# Shot noise of two opposed emission currents

A Schottky contact between a metal and n-type InGaAs carries two electron streams over its barrier. One runs from the semiconductor into the metal, the other runs back. Their currents subtract and their noise powers add. For thermionic emission with saturation current $I_s$, the net current and its low-frequency noise are

$$
I=I_s\left(e^{qV/kT}-1\right),\qquad S_I=2q\,(I+2I_s).
$$

At zero bias the noise becomes $4kT/R_0$, with $R_0=kT/(qI_s)$. Two derivations follow. The first treats crossings as random pulses in time. The second starts from the Fermi occupation of quantum states and does not presuppose random arrival times.

## Conventions

The elementary charge $q$ is positive, and $V>0$ is forward bias. An electron crossing from semiconductor to metal counts as $+q$, the opposite crossing as $-q$. The forward and backward currents $I_\rightarrow$ and $I_\leftarrow$ are both positive, so $I=I_\rightarrow-I_\leftarrow$. The reduced bias is $v=qV/kT$.

With $\delta i=i-I$ and $C(\tau)=\langle\delta i(t)\,\delta i(t+\tau)\rangle$, the one-sided spectral density is

$$
S_I(f)=2\int_{-\infty}^{\infty}C(\tau)\,e^{-2\pi i f\tau}\,d\tau ,\qquad f>0 .
$$

The current variance in a narrow band $\Delta f$ is then $S_I\,\Delta f$. The symbol $S_I$ without an argument means the low-frequency limit. The voltage across the barrier is held constant.

## Route one: random pulses in time

### Step 1: describe the crossings

Let forward crossings occur at the mean rate $r_\rightarrow$ and backward crossings at the mean rate $r_\leftarrow$. Both are Poisson processes, independent of each other. Divide the time axis into cells of length $ds$. In one cell, a stream of rate $r$ produces one crossing with probability $r\,ds$, and more than one with a probability of order $ds^2$. The count $dN$ therefore satisfies

$$
\langle dN\rangle=r\,ds,\qquad \mathrm{Var}(dN)=r\,ds-(r\,ds)^2+O(ds^2)\;\rightarrow\; r\,ds .
$$

Counts in different cells are independent.

### Step 2: turn crossings into current

A crossing at time $s$ induces a current pulse $\pm q\,h(t-s)$ in the external circuit. The function $h$ has unit area because one crossing transfers one charge $q$. The two directions may have different pulse shapes:

$$
i(t)=q\int h_\rightarrow(t-s)\,dN_\rightarrow(s)-q\int h_\leftarrow(t-s)\,dN_\leftarrow(s).
$$

Averaging gives $I=q(r_\rightarrow-r_\leftarrow)$.

### Step 3: find the autocovariance

Two fluctuations correlate if they come from the same stream and the same cell. The cross terms between the streams vanish, and the minus sign of the backward stream is squared. With $u=t-s$,

$$
C(\tau)=q^2r_\rightarrow\int h_\rightarrow(u)h_\rightarrow(u+\tau)\,du
+q^2r_\leftarrow\int h_\leftarrow(u)h_\leftarrow(u+\tau)\,du .
$$

### Step 4: transform to frequency

Define $H(f)=\int h(t)e^{-2\pi i ft}dt$. In the transform of each overlap integral, put $w=u+\tau$. The double integral separates:

$$
\int h(u)e^{2\pi i fu}\,du\int h(w)e^{-2\pi i fw}\,dw=|H(f)|^2 .
$$

Hence

$$
S_I(f)=2q^2\left[r_\rightarrow|H_\rightarrow(f)|^2+r_\leftarrow|H_\leftarrow(f)|^2\right].
$$

Unit pulse area means $H(0)=1$ for both directions. At frequencies low enough for $|H|^2$ to equal 1 within the required accuracy,

$$
S_I=2q^2(r_\rightarrow+r_\leftarrow)=2q(I_\rightarrow+I_\leftarrow).
$$

### Step 5: insert the emission currents

Thermionic emission supplies $I_\rightarrow=I_se^v$ and $I_\leftarrow=I_s$. Thus

$$
S_I=2qI_s(e^v+1)=2q\left[I_s(e^v-1)+2I_s\right]=2q(I+2I_s).
$$

This completes the first derivation.

### What "low frequency" means for a pulse

For a rectangular pulse of duration $\theta$,

$$
|H(f)|^2=\left(\frac{\sin\pi f\theta}{\pi f\theta}\right)^2
=1-\frac{(\pi f\theta)^2}{3}+\dots
$$

With an assumed duration of 1 ps, the fractional loss of noise power at 10 GHz is 3.3 × 10⁻⁴. The requirement is therefore $\pi f\theta\ll1$.

## Route two: occupation of quantum states

### Step 1: relate noise to transferred charge

Let $Q$ be the net charge transferred during a time $t_0$. Its variance is the double time integral of the autocovariance:

$$
\mathrm{Var}(Q)=\int_{-t_0}^{t_0}(t_0-|\tau|)\,C(\tau)\,d\tau .
$$

For correlations that decay fast enough for $C$ and $|\tau|C$ to be integrable, division by $t_0$ gives

$$
S_I=2\lim_{t_0\to\infty}\frac{\mathrm{Var}(Q)}{t_0}.
$$

The task is now to count charge.

### Step 2: count the arriving states

Consider one transverse mode and one spin direction. States moving toward the barrier have density $dk/2\pi$ per unit length and velocity $(1/\hbar)\,dE/dk$. They arrive at the rate

$$
\frac{1}{\hbar}\frac{dE}{dk}\,\frac{dk}{2\pi}=\frac{dE}{h}.
$$

An energy band $dE$ thus delivers $t_0\,dE/h$ orthogonal wave packets from each side. The band is narrow compared with $kT$, while $t_0\gg h/dE$. Packets cut by the ends of the time window then form a vanishing fraction of the total.

### Step 3: find the charge variance

The Pauli principle allows a packet to contain $n=0$ or $n=1$ electron. In a reservoir of independent electrons with chemical potential $\mu$,

$$
\langle n\rangle=f=\frac{1}{e^{(E-\mu)/kT}+1},\qquad
\mathrm{Var}(n)=\langle n^2\rangle-\langle n\rangle^2=f-f^2=f(1-f),
$$

because $n^2=n$. Different packets are independent.

Take a classical barrier: a packet whose longitudinal energy exceeds the barrier top is transmitted, and any other packet is reflected. For an open energy band, a pair of packets arriving from opposite sides transfers $q(n_S-n_M)$, where $S$ denotes semiconductor and $M$ metal. Its mean is $q(f_S-f_M)$, and its variance is

$$
q^2\left[f_S(1-f_S)+f_M(1-f_M)\right].
$$

### Step 4: sum over the transverse modes

Let the contact area be $A$ and let one isotropic effective mass $m$ describe the transverse motion. The area inside a circle of transverse wavevector $k_t$ contains $A\pi k_t^2/(4\pi^2)$ modes. Since the transverse energy is $\varepsilon=\hbar^2k_t^2/2m$, the number of modes per energy and spin is $Am/(2\pi\hbar^2)$.

Let $E_b$ be the energy of the barrier top and $W>0$ the longitudinal energy above it. The total energy is $E_b+W+\varepsilon$. For a function $g$ of total energy,

$$
\int_0^\infty d\varepsilon\int_0^\infty dW\,g(E_b+W+\varepsilon)
=\int_0^\infty u\,g(E_b+u)\,du ,
$$

because a line of constant $u=W+\varepsilon$ contributes the weight $u$.

Set $\eta=(\mu-E_b)/kT$ and $z=e^\eta$. For the current, $g=f$ gives

$$
\int_0^\infty u f\,du=(kT)^2F_1(\eta),\qquad
F_1(\eta)=\int_0^\infty\frac{x\,dx}{e^{x-\eta}+1}.
$$

For the noise, use $f(1-f)=-kT\,df/dE$ and integrate by parts:

$$
\int_0^\infty u f(1-f)\,du=kT\int_0^\infty f\,du=(kT)^2F_0(\eta),\qquad
F_0(\eta)=\ln(1+e^\eta).
$$

Two spin directions give the common prefactor

$$
I_0=q\,\frac{2}{h}\,\frac{Am}{2\pi\hbar^2}(kT)^2
=\frac{4\pi qmA(kT)^2}{h^3}.
$$

The current and noise are therefore

$$
I=I_0\left[F_1(\eta_S)-F_1(\eta_M)\right],\qquad
S_I=2qI_0\left[F_0(\eta_S)+F_0(\eta_M)\right].
$$

### Step 5: take the nondegenerate limit

Let $\Phi$ be the barrier height above the metal's chemical potential, independent of bias. Forward bias raises the semiconductor's chemical potential by $qV$, so

$$
\eta_M=-\frac{\Phi}{kT},\qquad \eta_S=\frac{qV-\Phi}{kT}.
$$

For $z<1$ the two functions have the expansions

$$
F_1=z-\frac{z^2}{4}+\dots,\qquad F_0=z-\frac{z^2}{2}+\dots
$$

If $z\ll1$ on both sides, both functions reduce to $z$. With $I_s=I_0e^{-\Phi/kT}$,

$$
I=I_s(e^v-1),\qquad S_I=2qI_s(e^v+1)=2q(I+2I_s).
$$

This completes the second derivation. The factor $1-f$ carries the Pauli correlation. It tends to 1 at the energies that pass the barrier, which leaves the variance of two independent Poisson streams.

## Zero bias and the thermal-noise check

The slope of the current–voltage relation at zero bias is

$$
\frac{1}{R_0}=\left.\frac{dI}{dV}\right|_{V=0}=\frac{qI_s}{kT}.
$$

At $V=0$ the net current vanishes, while the noise is

$$
S_I=4qI_s=\frac{4kT}{R_0}.
$$

This is Johnson–Nyquist noise, obtained from the two streams themselves. Adding a separate thermal source for the same barrier would count it twice.

Route two gives the thermal result before the nondegenerate limit as well. Since $dF_1/d\eta=F_0$, its zero-bias conductance is $qI_0F_0(\eta_M)/kT$, and its noise is $4qI_0F_0(\eta_M)$. Their ratio is $4kT$.

An equivalent form for nonzero bias is

$$
S_I=2qI\coth\frac{qV}{2kT}.
$$

For $v\gg1$ it tends to $2qI$. In strong reverse bias, $I\to-I_s$ and $S_I\to2qI_s=2q|I|$. Near zero bias, the backward stream must be kept.

At which bias can the net current alone stand in for the sum of the two streams? The plot shows $S_I$ and $2q|I|$ against the reduced bias $v$, both divided by the thermal noise $4kT/R_0$. The curves merge in strong reverse bias; at zero bias $2q|I|$ vanishes while $S_I$ equals the thermal noise, and in forward bias the gap between them stays at $4kT/R_0$, which matters less and less as the noise grows.

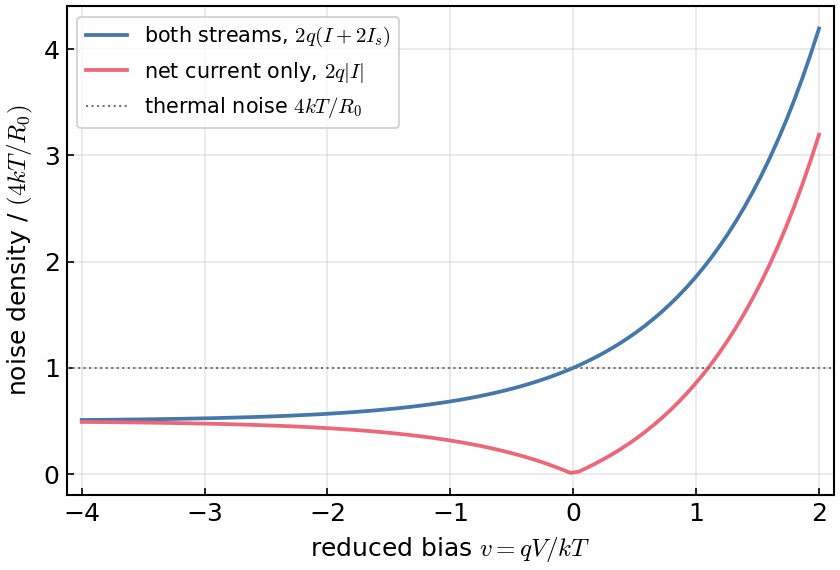

## A low-barrier diode at forward bias

Consider a model InGaAs diode at 300 K and 10 mV forward bias. The assumed barrier is 0.2 eV, the assumed effective mass is 0.04 electron masses, and the assumed contact is a square of side 5000 nm. The results below belong to this model.

The thermal voltage is 25.9 mV, so $v=$ 0.387. The formulas of route two give:

| Quantity | Value |
|---|---:|
| Saturation current $I_s$ | 0.0472 mA |
| Net current $I$ | 0.0223 mA |
| Zero-bias resistance $R_0$ | 547 Ω |
| Noise density $S_I$ | 3.74 × 10⁻²³ A²/Hz |
| Rms noise current in a band of 1 MHz | 6.12 nA |

The rms value assumes a flat spectrum across the band. Inserting the net current into $2qI$ would give a noise power too small by a factor of 5.23. The error comes from subtracting the two streams before calculating their noise.

The choice of resistance also matters. The differential resistance at bias is $r=kT/(qI_se^v)$. The temperature at which a resistor of value $r$ would produce the same current noise is

$$
T_n=\frac{S_Ir}{4k}=\frac{T}{2}\left(1+e^{-v}\right).
$$

For this diode $T_n$ is 252 K. It lies below the diode temperature because $e^{-v}<1$ in forward bias.

The bias dependence follows from the forward stream $I_se^v$ and the constant backward stream $I_s$:

| $V$ (mV) | $I/I_s$ | $S_I/(4kT/R_0)$ |
|---:|---:|---:|
| -50 | -0.855 | 0.572 |
| 0 | 0 | 1.000 |
| 10 | 0.472 | 1.236 |
| 50 | 5.918 | 3.959 |

The nondegenerate limit can be checked in the same model. With the Fermi functions retained, the noise is lower than $2q(I_\rightarrow+I_\leftarrow)$ by the fraction 1.4 × 10⁻⁴. This is the Pauli reduction at the assumed barrier height.

## What each route assumes

Both routes assume a constant barrier voltage, stationary emission, and electrons that cross without influencing one another through their charge. Both describe the barrier alone, without series resistance or additional noise sources.

**Route one assumes:**

- Forward and backward crossings are independent Poisson processes.
- Each crossing transfers one charge $q$, and the frequency is low enough that $|H|^2\to1$.
- The mean currents are $I_se^v$ and $I_s$. The route takes these emission laws as input.

It needs no particular band structure, barrier transmission function or pulse shape.

**Route two assumes:**

- Each electrode is a reservoir of independent electrons with a Fermi distribution at the common temperature $T$.
- Transmission is 0 below the barrier top and 1 above it, judged by longitudinal energy.
- Transverse motion is conserved and has one isotropic effective mass.
- The barrier height above the metal's chemical potential does not change with bias.
- The barrier top lies many $kT$ above both chemical potentials, so $z\ll1$ on both sides.

It derives the emission currents and the Poisson value of the noise from these premises. The shared result is $S_I=2q(I+2I_s)$: the net current gives the difference of the streams, and the added $2I_s$ restores their sum.